# The first-order WKB wavefunction: an electron on a sloping band edge

A conduction electron that crosses a region of varying band edge has a wavelength and an amplitude that both change with position. The WKB (Wentzel–Kramers–Brillouin) wavefunction expresses both through the classical momentum. We derive it twice: by expanding the exponent of the wavefunction in powers of $\hbar$, and by multiplying the transfer matrices of thin layers. We then set out what each route assumes and apply both to an electron in a uniform field.

## Model and conventions

Take one parabolic band with a constant effective mass $m$, no scattering, and a real band-edge profile $V(x)$. The transverse motion separates, and $E$ denotes the energy of the motion along $x$. The envelope function obeys

$$-\frac{\hbar^2}{2m}\psi''+V(x)\,\psi=E\,\psi . \tag{1}$$

Primes denote $d/dx$. The time factor is $e^{-iEt/\hbar}$, so $e^{ikx}$ with $k>0$ travels to the right.

We work on the interval $0\le x\le L$. There $V$ is twice continuously differentiable and $E>V$, end points included. The interval therefore contains no turning point, that is, no point with $E=V$. Define the classical momentum, the classical speed and the accumulated phase:

$$p(x)=+\sqrt{2m\,[E-V(x)]},\qquad v=\frac{p}{m},\qquad \theta(x)=\frac1\hbar\int_0^x p(y)\,dy . \tag{2}$$

Equation (1) then reads $-\hbar^2\psi''=p^2\psi$. The steepness of the profile is measured by the fractional change of momentum per radian of phase,

$$\varepsilon(x)=\frac{d\ln p}{d\theta}=\frac{\hbar p'}{p^2}=-\frac{\hbar m V'}{p^3}. \tag{3}$$

The probability flux is

$$J=\frac{\hbar}{m}\,\mathrm{Im}\,(\psi^*\psi') . \tag{4}$$

For a solution of (1), the derivative of $\psi^*\psi'$ is $|\psi'|^2-p^2|\psi|^2/\hbar^2$. This is real, so $J$ does not depend on $x$. If $|\psi|^2$ is read as the electron density of a beam, the electric current density is $-qJ$, where $q$ is the elementary charge.

The result to be derived is

$$\psi_{\mathrm{WKB}}(x)=\frac{C_+\,e^{i\theta(x)}+C_-\,e^{-i\theta(x)}}{\sqrt{p(x)}}, \tag{5}$$

with complex constants $C_\pm$. Its two terms are called the right-moving and left-moving branches.

## Route 1: expansion of the exponent

### Step 1. An equation for the exponent

By (4), a solution with $J\neq0$ has no zeros. It and its complex conjugate are linearly independent, so together they span all solutions of (1). Write such a solution as

$$\psi=e^{iS/\hbar},$$

where $S(x)$ is complex and so carries both phase and amplitude. Two differentiations give

$$\psi''=\left(\frac{i}{\hbar}S''-\frac{S'^2}{\hbar^2}\right)\psi .$$

Insert this in $-\hbar^2\psi''=p^2\psi$ and divide by $\psi$:

$$S'^2+\frac{\hbar}{i}\,S''=p^2 . \tag{6}$$

This Riccati equation is equivalent to (1) for a solution without zeros.

### Step 2. Order by order in $\hbar$

Assume a formal power series with coefficients that do not depend on $\hbar$:

$$S=S_0+\frac{\hbar}{i}S_1+\left(\frac{\hbar}{i}\right)^2S_2+\dots \tag{7}$$

The function $p(x)$ is held fixed in this expansion. If $x$ is measured in units of $L$, $p$ in units of $p(0)$ and $S$ in units of $p(0)L$, then $\hbar$ enters (6) as the pure number $\hbar/[p(0)L]$. Small $\hbar$ thus means a profile of given shape stretched over many wavelengths.

Substitute (7) in (6) and equate the coefficients of each power of $\hbar/i$. The first three orders are

$$S_0'^2=p^2 , \tag{8}$$

$$2S_0'S_1'+S_0''=0 , \tag{9}$$

$$2S_0'S_2'+S_1'^2+S_1''=0 . \tag{10}$$

Equation (8) is the **eikonal equation** and (9) is the **transport equation**. Each new equation contains one new unknown, so they can be solved in turn.

### Step 3. Phase and amplitude

The eikonal equation has two solutions, $S_0'=\pm p$. With $S_0(0)=0$,

$$S_0=\pm\int_0^x p(y)\,dy=\pm\hbar\theta .$$

In the transport equation the sign cancels:

$$S_1'=-\frac{S_0''}{2S_0'}=-\frac{p'}{2p},\qquad S_1=-\frac12\ln\frac{p(x)}{p(0)}+\text{const}. \tag{11}$$

The exponent is $iS/\hbar=iS_0/\hbar+S_1-i\hbar S_2+\dots$, so $S_0$ sets the phase and $S_1$ sets the amplitude. Stop after $S_1$ and collect the constant factors in $C_\pm$:

$$\psi_\pm=\frac{C_\pm}{\sqrt{p}}\exp\left(\pm\frac{i}{\hbar}\int_0^x p(y)\,dy\right). \tag{12}$$

Equation (1) is linear, so the two branches may be added, which gives (5).

### Step 4. Flux and dwell density

Take the constant in (11) real and put $A=e^{S_1}$. Multiplying (9) by $A^2$ turns it into

$$\left(A^2S_0'\right)'=0 . \tag{13}$$

Since $A^2$ is proportional to the density and $S_0'/m$ is the velocity, the transport equation says that density times velocity is constant.

To evaluate the constant, insert (5) in (4). Differentiating the real factor $p^{-1/2}$ adds a real term to $\psi^*\psi'$, which does not contribute to $J$. Differentiating the exponentials gives

$$\frac{i}{\hbar}\left(|C_+|^2-|C_-|^2+C_+C_-^*e^{2i\theta}-C_+^*C_-e^{-2i\theta}\right).$$

The last two terms in the bracket form an imaginary number. After multiplication by $i$ they drop out as well, leaving

$$J=\frac{|C_+|^2-|C_-|^2}{m}. \tag{14}$$

A single branch therefore carries the constant flux $\pm|C_\pm|^2/m$, and its density is

$$|\psi_\pm|^2=\frac{|C_\pm|^2}{p}=\frac{|J|}{v(x)} . \tag{15}$$

A classical particle spends the time $dx/v$ in an element $dx$ and crosses the interval in the time $\tau=\int_0^L dx/v$. Observed at a random instant of its transit, it has the probability density $1/(\tau v)$, called the dwell density. Normalizing (15) on the interval gives the same function:

$$\frac{|\psi_\pm|^2}{\int_0^L|\psi_\pm|^2\,dx}=\frac{1}{\tau\,v(x)} . \tag{16}$$

When both branches are present,

$$|\psi_{\mathrm{WKB}}|^2=\frac{|C_+|^2+|C_-|^2+2|C_+C_-|\cos(2\theta+\chi)}{mv},$$

with $\chi=\arg C_+-\arg C_-$. The $1/v$ law then describes the non-oscillating part of the density.

### Step 5. The first omitted term

Equation (11) gives $S_1'^2+S_1''=3p'^2/(4p^2)-p''/(2p)$, so (10) yields

$$S_2'=\pm\left(\frac{p''}{4p^2}-\frac{3p'^2}{8p^3}\right).$$

From (2) and (3), $\varepsilon'=\hbar p''/p^2-2\hbar p'^2/p^3$ and $\varepsilon^2\theta'=\hbar p'^2/p^3$. With $S_2(0)=0$ it follows that

$$\hbar S_2(x)=\pm\left[\frac{\varepsilon(x)-\varepsilon(0)}{4}+\frac18\int_0^x\varepsilon^2\theta'\,dy\right]. \tag{17}$$

This quantity is real. The first omitted factor, $e^{-i\hbar S_2}$, thus shifts the phase by $-\hbar S_2$ and leaves the density of a branch unchanged.

## Route 2: transfer matrices of thin layers

The second route uses no series for the exponent. It solves a staircase profile with plane waves and then lets the steps shrink.

### Step 1. Plane waves in each layer

Cut the interval into $N$ layers of width $\Delta=L/N$, with boundaries $x_n=n\Delta$. In the layer from $x_n$ to $x_{n+1}$, replace $p(x)$ by the constant $p_n=p(x_n)$. The solution in that layer is the sum of a right-moving wave $u\propto e^{ip_nx/\hbar}$ and a left-moving wave $w\propto e^{-ip_nx/\hbar}$:

$$\psi=u+w,\qquad \psi'=\frac{ip_n}{\hbar}(u-w).$$

Crossing the layer multiplies $u$ by $e^{ip_n\Delta/\hbar}$ and $w$ by $e^{-ip_n\Delta/\hbar}$. The phase accumulated up to $x_n$ is

$$\theta_n=\frac1\hbar\sum_{l=0}^{n-1}p_l\,\Delta .$$

### Step 2. Matching at a step

At a finite step with constant mass, $\psi$ and $\psi'$ are continuous. Label the values just left and just right of $x_{n+1}$ by L and R. Then

$$u_R+w_R=u_L+w_L,\qquad p_{n+1}(u_R-w_R)=p_n(u_L-w_L).$$

Solving for $u_R$ and $w_R$ gives

$$\begin{pmatrix}u_R\\ w_R\end{pmatrix}=\frac{1}{2p_{n+1}}\begin{pmatrix}p_{n+1}+p_n& p_{n+1}-p_n\\ p_{n+1}-p_n& p_{n+1}+p_n\end{pmatrix}\begin{pmatrix}u_L\\ w_L\end{pmatrix}.$$

Define the step strength $\eta_n=\tfrac12\ln(p_{n+1}/p_n)$. The sum and the difference of the two momenta equal $2\sqrt{p_np_{n+1}}$ times $\cosh\eta_n$ and $\sinh\eta_n$, respectively. The step matrix, with its prefactor, becomes

$$\sqrt{\frac{p_n}{p_{n+1}}}\begin{pmatrix}\cosh\eta_n&\sinh\eta_n\\ \sinh\eta_n&\cosh\eta_n\end{pmatrix}. \tag{18}$$

### Step 3. Multiplying the steps

The scalar factors in (18) commute with all the matrices, and their product telescopes:

$$\sqrt{\frac{p_0}{p_1}}\sqrt{\frac{p_1}{p_2}}\cdots\sqrt{\frac{p_{n-1}}{p_n}}=\sqrt{\frac{p_0}{p_n}} .$$

The amplitude factor $p^{-1/2}$ thus follows from the matching conditions. Remove this factor and the propagation phase by writing the waves just right of $x_n$ as

$$u=\frac{a_n\,e^{i\theta_n}}{\sqrt{p_n}},\qquad w=\frac{b_n\,e^{-i\theta_n}}{\sqrt{p_n}} .$$

One layer followed by one step then gives

$$\begin{aligned}a_{n+1}&=a_n\cosh\eta_n+b_n\,e^{-2i\theta_{n+1}}\sinh\eta_n ,\\ b_{n+1}&=b_n\cosh\eta_n+a_n\,e^{2i\theta_{n+1}}\sinh\eta_n .\end{aligned} \tag{19}$$

The terms in $\sinh\eta_n$ are the reflections at the step. In $|a_{n+1}|^2-|b_{n+1}|^2$ the cross terms cancel, and $\cosh^2\eta_n-\sinh^2\eta_n=1$. Hence $|a_n|^2-|b_n|^2$ is the same in every layer.

### Step 4. The smooth limit

As $\Delta\to0$, the sum $\theta_n$ tends to the integral $\theta(x)$. Also $\sinh\eta_n=p'\Delta/(2p)+O(\Delta^2)$ and $\cosh\eta_n=1+O(\Delta^2)$. The $O(\Delta^2)$ terms, summed over $L/\Delta$ steps, vanish in the limit. Since $p'/(2p)=\varepsilon\theta'/2$, the recursion (19) becomes

$$a'=\frac{\varepsilon\theta'}{2}\,e^{-2i\theta}\,b,\qquad b'=\frac{\varepsilon\theta'}{2}\,e^{2i\theta}\,a, \tag{20}$$

with

$$\psi=\frac{ae^{i\theta}+be^{-i\theta}}{\sqrt p},\qquad \psi'=\frac{i\sqrt p}{\hbar}\left(ae^{i\theta}-be^{-i\theta}\right). \tag{21}$$

When either expression in (21) is differentiated, the terms containing $a'$ and $b'$ cancel the term containing $p'$. The first expression then gives the second, and the second gives $\psi''=-p^2\psi/\hbar^2$. Equations (20) and (21) are therefore equivalent to (1). The amplitudes of a given solution follow by inverting (21):

$$a=\frac{\sqrt p}{2}\,e^{-i\theta}\left(\psi-\frac{i\hbar\psi'}{p}\right),\qquad b=\frac{\sqrt p}{2}\,e^{i\theta}\left(\psi+\frac{i\hbar\psi'}{p}\right). \tag{22}$$

### Step 5. Bounding the reflections

The reflections from different depths enter (20) with the rotating phase $e^{\pm2i\theta}$. To use their cancellation, write $\theta'e^{2i\theta}=(e^{2i\theta})'/(2i)$, integrate the equation for $b$ by parts, and eliminate $a'$ with (20):

$$b(x)-b(0)=\frac{1}{4i}\Big[\varepsilon a\,e^{2i\theta}\Big]_0^x-\frac{1}{4i}\int_0^x\left(\varepsilon'a\,e^{2i\theta}+\frac{\varepsilon^2\theta'}{2}\,b\right)dy .$$

The equation for $a$ has the same form, with $a$ and $b$ exchanged and $i$ replaced by $-i$. Let $M$ be the largest value that $|a|$ or $|b|$ takes on the interval. By the triangle inequality, neither amplitude departs from its initial value by more than $M\delta$, where

$$\delta=\frac12\max|\varepsilon|+\frac14\int_0^L|\varepsilon'|\,dx+\frac18\int_0^L\varepsilon^2\theta'\,dx . \tag{23}$$

Set $C_+=a(0)$ and $C_-=b(0)$, and let $M_0$ be the larger of their moduli. Then $M\le M_0+M\delta$. For $\delta<1$ this gives $M\le M_0/(1-\delta)$, and so

$$|a(x)-C_+|\le\frac{M_0\,\delta}{1-\delta},\qquad |b(x)-C_-|\le\frac{M_0\,\delta}{1-\delta}. \tag{24}$$

Replacing $a$ and $b$ in (21) by the constants $C_\pm$ produces (5), now with an error bound:

$$|\psi-\psi_{\mathrm{WKB}}|\le\frac{2M_0}{\sqrt p}\,\frac{\delta}{1-\delta}. \tag{25}$$

At fixed $p(x)$, $\varepsilon$ is proportional to $\hbar$ and $\theta'$ to $1/\hbar$. Each term of $\delta$ is therefore proportional to $\hbar$, and the bound vanishes as $\hbar\to0$.

### Step 6. Eikonal, transport and flux

The phase of each branch, multiplied by $\hbar$, is $S_0=\pm\hbar\theta$, which satisfies the eikonal equation (8). The telescoped amplitude $A\propto p^{-1/2}$ satisfies the transport equation in the form (13).

Inserting (21) in (4) gives $J=(|a|^2-|b|^2)/m$. Step 3 showed that this difference is conserved, so it can be evaluated at $x=0$, which gives (14). For a single branch of (5) the density is $|C_\pm|^2/p=|J|/v$, and the dwell law (16) follows.

## What each route assumes

**Premises common to both.** Both routes use the stationary equation (1) with a constant mass and a real, twice continuously differentiable profile. Both exclude turning points: as $p\to0$ with $V'\neq0$, equation (3) shows that $|\varepsilon|$ grows as $p^{-3}$.

**Route 1** assumes that the series (7) exists and that it may be cut after $S_1$. Two conditions express this:

- The first-order term in $S'$ must be small compared with the leading term. The ratio is $|\hbar S_1'/S_0'|=|\varepsilon|/2$, so the condition is $|\varepsilon|\ll1$.
- The first omitted term sits in an exponent, so it must be small compared with one radian. The condition is $|\hbar S_2|\ll1$, with $S_2$ from (17).

These conditions examine the terms that were computed, and they give no bound on the remainder of the series. Each branch is built from its own choice of sign in $S_0'$, so nothing in (8)–(10) transfers amplitude from one branch to the other.

The algebra of this route needs $p^2\neq0$ but does not use the sign of $p^2$. Inside a barrier, where $E<V$, the same steps with $S_0'=\pm i|p|$ give the functions $|p|^{-1/2}\exp\left(\mp\int|p|\,dx/\hbar\right)$.

**Route 2** assumes continuity of $\psi$ and $\psi'$ at each step, and $\delta\ll1$. Its single approximation is to hold $a$ and $b$ constant, and (25) bounds the resulting error. The proof uses $|e^{\pm2i\theta}|=1$ and therefore needs $E>V$. Comparing (17) with (23) shows that $|\varepsilon|\le2\delta$ and $|\hbar S_2|\le\delta$, so the premise of Route 2 implies both conditions of Route 1.

The integral of $|\varepsilon'|$ in (23) adds up every rise and fall of $\varepsilon$ along the interval. The recursion (19), which also holds for layers of unequal width, shows why repeated rises and falls matter. Take a superlattice with two alternating momenta, so that $\eta_n=(-1)^n\eta$, and give each layer a phase of $\pi/2$. Then $e^{\pm2i\theta_{n+1}}=(-1)^{n+1}$, and all the reflections enter with the same sign. After $N$ steps,

$$b_N=b_0\cosh N\eta-a_0\sinh N\eta .$$

With no wave incident from the right, $b_N=0$, and the reflection probability is $|b_0/a_0|^2=\tanh^2N\eta$. It tends to 1 as $N$ grows, however small the nonzero $\eta$ is. Weak individual steps thus do not suffice to keep the branches independent.

## Worked example: a uniform field

Take a model semiconductor with an assumed effective mass of 0.2 times the free-electron mass. The numbers below belong to this model. An electron enters at $x=0$ with kinetic energy $K_0$ = 0.1 eV. A field of magnitude $F$ = 100 kV/cm accelerates it to the right over $L$ = 30 nm. Then $V=-qFx$, $E=K_0$, and the kinetic energy is $K=K_0+qFx$.

### WKB quantities

Since $p'=mqF/p$, the integrals can be done in the variable $p$. With subscripts 0 and $L$ for the two ends,

$$\theta(L)=\frac{p_L^3-p_0^3}{3\hbar mqF},\qquad \tau=\frac{p_L-p_0}{qF},\qquad \int_0^L\varepsilon^2\theta'\,dx=\frac{\varepsilon_0-\varepsilon_L}{3}.$$

The phase is 33.81 rad and the transit time is 47.69 fs. The steepness parameter is

$$\varepsilon=\left(\frac{K_*}{K}\right)^{3/2},\qquad K_*=\left(\frac{\hbar^2q^2F^2}{8m}\right)^{1/3}.$$

The condition $|\varepsilon|\ll1$ therefore asks for a kinetic energy well above $K_*$, which here is 16.8 meV. Because $\varepsilon$ falls monotonically, (23) and (17) reduce, for the right-moving branch, to

$$\delta=\frac{\varepsilon_0}{2}+\frac{7}{24}(\varepsilon_0-\varepsilon_L),\qquad -\hbar S_2(L)=\frac{5}{24}(\varepsilon_0-\varepsilon_L).$$

These give $\delta$ = 0.0521 and a phase correction of 0.0126 rad.

### Comparison with the Airy solution

Introduce the length $\ell=[\hbar^2/(2mqF)]^{1/3}$, equal to 2.67 nm, and the variable $z=K/(qF\ell)$. Equation (1) becomes $d^2\psi/dz^2+z\psi=0$, which is solved by the combination of Airy functions

$$\psi_A=\mathrm{Bi}(-z)+i\,\mathrm{Ai}(-z).$$

The Wronskian of Ai and Bi is $1/\pi$, so this solution carries the flux $J=\hbar/(\pi m\ell)$ to the right. The dwell law can be tested with the ratio

$$r=\frac{|\psi_A|^2\,v}{J}=\pi\sqrt z\,\left[\mathrm{Ai}^2(-z)+\mathrm{Bi}^2(-z)\right],$$

for which (15) predicts the value 1.

| $x$ (nm) | $K$ (eV) | $\varepsilon$ | WKB density relative to $x=0$ | $r$ |
|---|---|---|---|---|
| 0 | 0.10 | 0.0690 | 1 | 0.99720 |
| 10 | 0.20 | 0.0244 | 0.707 | 0.99963 |
| 20 | 0.30 | 0.0133 | 0.577 | 0.99989 |
| 30 | 0.40 | 0.00863 | 0.500 | 0.99995 |

The speed doubles across the region, so the WKB density halves. The largest tabulated departure of $r$ from 1 is 0.28 %, at the entrance, where $\varepsilon$ is largest. The stored probability per unit flux, $\int_0^L|\psi_A|^2dx/J$, is 47.66 fs, against the classical transit time of 47.69 fs.

The density, in units of its WKB value at $x=0$, is plotted against the kinetic energy for the Airy solution and for the dwell law (15), with the same flux and with the field of 100 kV/cm continued to the left of the entrance. Across the region, where $K\ge K_0$, the two curves are indistinguishable. They separate around $K_*$, where $\varepsilon=1$ and $r$ has fallen to 0.87: toward the turning point the WKB density diverges as $K^{-1/2}$, while the exact density stays finite.

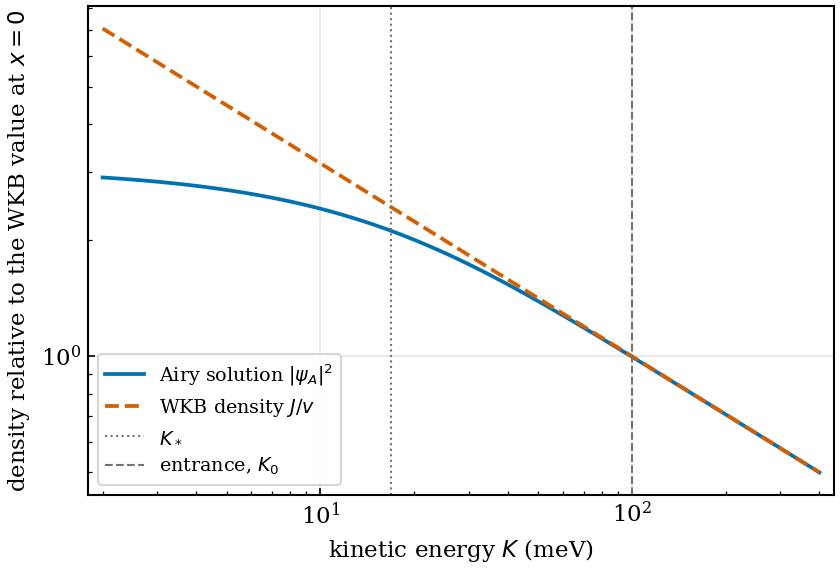

By (4), the phase of $\psi_A$ advances at the rate $mJ/(\hbar|\psi_A|^2)=\theta'/r$. Integrated over the region, it exceeds $\theta(L)$ by 0.0123 rad. The first omitted term of Route 1 predicts 0.0126 rad for this excess.

Applying (22) to $\psi_A$ gives the amplitudes of Route 2. Between the two ends, $|a(L)-a(0)|/M_0$ is 0.00250 and $|b(L)-b(0)|/M_0$ is 0.0168. Both lie below the bound $\delta/(1-\delta)$ = 0.0550 set by (24).